# Choosing the matrix for a nonlinear diffusion step

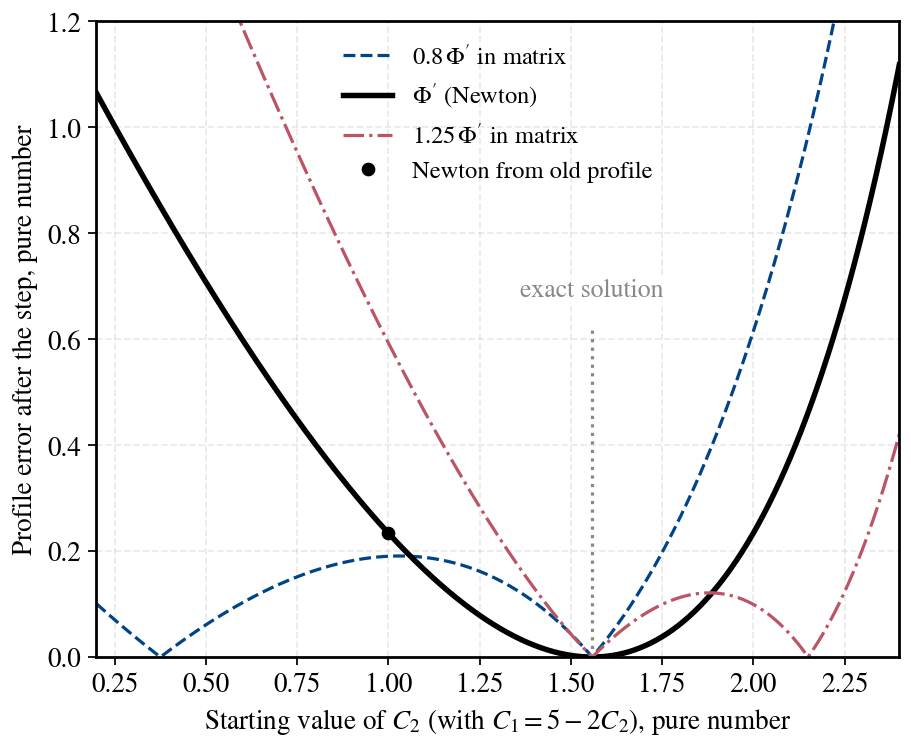

## Exercise

Dopant diffuses between two closed cells of widths 1 and 2. The model is in pure numbers, with a flux driven by the difference in $\Phi(C)=C^2$ between the cells, so the diffusivity $\Phi'(C)=2C$ grows with concentration. The old concentrations are $(C_1,C_2)=(3,1)$. One backward Euler time step requires, for the second cell,

$$G_2=2(C_2-1)-(C_1^2-C_2^2)=0,$$

together with the conserved dose $C_1+2C_2=5$.

The equations are solved by iteration. Each iteration solves a linear system whose matrix contains $k\,\Phi'$, with $k=0.8$, $1$ or $1.25$; only $k=1$ is Newton's method. The residual $G_2$ is always computed with the true $\Phi$. All three matrices preserve the dose, so every iterate stays on the line $C_1=5-2C_2$. The figure shows the profile error after one iteration,

$$E=|C_1-C_1^*|+2|C_2-C_2^*|,$$

where the star marks the exact solution.

**(a)** You can afford one iteration. Divide the drawn range of starting values into intervals according to the matrix you would choose.

**(b)** You start from the old profile and can afford two iterations, both with the same $k$. Compare $k=0.8$ with $k=1$ after the first and after the second iteration, using only the curves and the definition of $E$.

**(c)** Find the starts, away from the exact solution, at which one iteration gives the exact answer. Read their positions and show by a calculation what the factor $k$ achieves there. Which property of the diffusion decides whether $k$ must be below or above 1?

## Solution

**(a)** The best choice is the lowest curve, and it changes where two curves cross at the bottom of the plot. From the left edge to $C_2\approx1.06$, the dashed curve is lowest: choose $k=0.8$. From there, through the exact solution, the solid curve is lowest: choose Newton. Its interval ends where it meets the dash-dotted curve, close to the top of that curve's small hump. Beyond this crossing, $k=1.25$ is best up to the right edge.

The crossing of the dashed and dash-dotted curves near $C_2=1.5$ is not a boundary, because the solid curve runs below it.

**(b)** The old profile has $C_2=1$, where the black dot lies. The dashed curve passes below the dot, at $E\approx0.19$ against about $0.23$. After one iteration, $k=0.8$ is ahead.

For the second iteration we need the new starting values. On the dose line, a change in $C_2$ changes $C_1$ by twice as much, so

$$E=4\,|C_2-C_2^*|.$$

The first iteration has therefore brought $C_2$ to within $0.19/4\approx0.05$ of the exact value for $k=0.8$, and to within $0.23/4\approx0.06$ for Newton. The curves do not say on which side, but so close to the dotted line this hardly matters. Go 0.05 to either side and read the dashed curve: $E\approx0.04$. Go 0.06 to either side and read the solid curve: it is barely distinguishable from the axis, with $E$ below about $0.01$.

The order has reversed, and Newton now leads by a factor of at least about 4. The shapes at the dotted line explain this. The dashed curve meets the axis in a corner, so the new error is proportional to the old one; here each further iteration keeps about $0.04/0.19\approx0.2$ of it. The solid curve meets the axis with zero slope, so the new error scales with the square of the old one.

**(c)** The dashed curve touches zero again at $C_2\approx0.38$, and the dash-dotted one at $C_2\approx2.15$.

On the dose line, a change $\delta$ in $C_2$ comes with $-2\delta$ in $C_1$. The linear system then reduces to

$$(2+kA)\,\delta=-G_2,\qquad A=2\Phi'(C_1)+\Phi'(C_2)=20-6C_2,$$

with $A$ taken at the start. The true derivative of $G_2$ along the line is $2+A$, and $A$ changes on the way to the solution. To land exactly, the matrix must contain the average $\bar A$ over the whole path, so the condition is $kA=\bar A$. Since $A$ is linear in $C_2$, its average is the mean of the two end values. At the exact solution, $C_2\approx1.56$ and $A\approx10.64$.

| Start $C_2$ | $A$ at start | $\bar A$ | $\bar A/A$ |
|---|---|---|---|
| 0.38 | 17.72 | 14.18 | 0.80 |
| 2.15 | 7.10 | 8.87 | 1.25 |

The ratios are the two values of $k$. At these starts, the factor turns the diffusivity term at the starting point into its average over the path.

The deciding property is that the diffusivity grows with concentration. At the left-hand start, cell 1 holds too much dopant. As it empties, its diffusivity falls. That of cell 2 rises, but $C_1$ changes twice as fast and its diffusivity counts twice in $A$, so $A$ falls and $k$ must be below 1. At the right-hand start, cell 1 must fill up, $A$ rises, and $k$ must be above 1.

The required $k$ depends on the distance still to go and tends to 1 at the solution. A fixed factor can therefore win a single long step, while Newton's matrix is the one to keep for the steps that follow.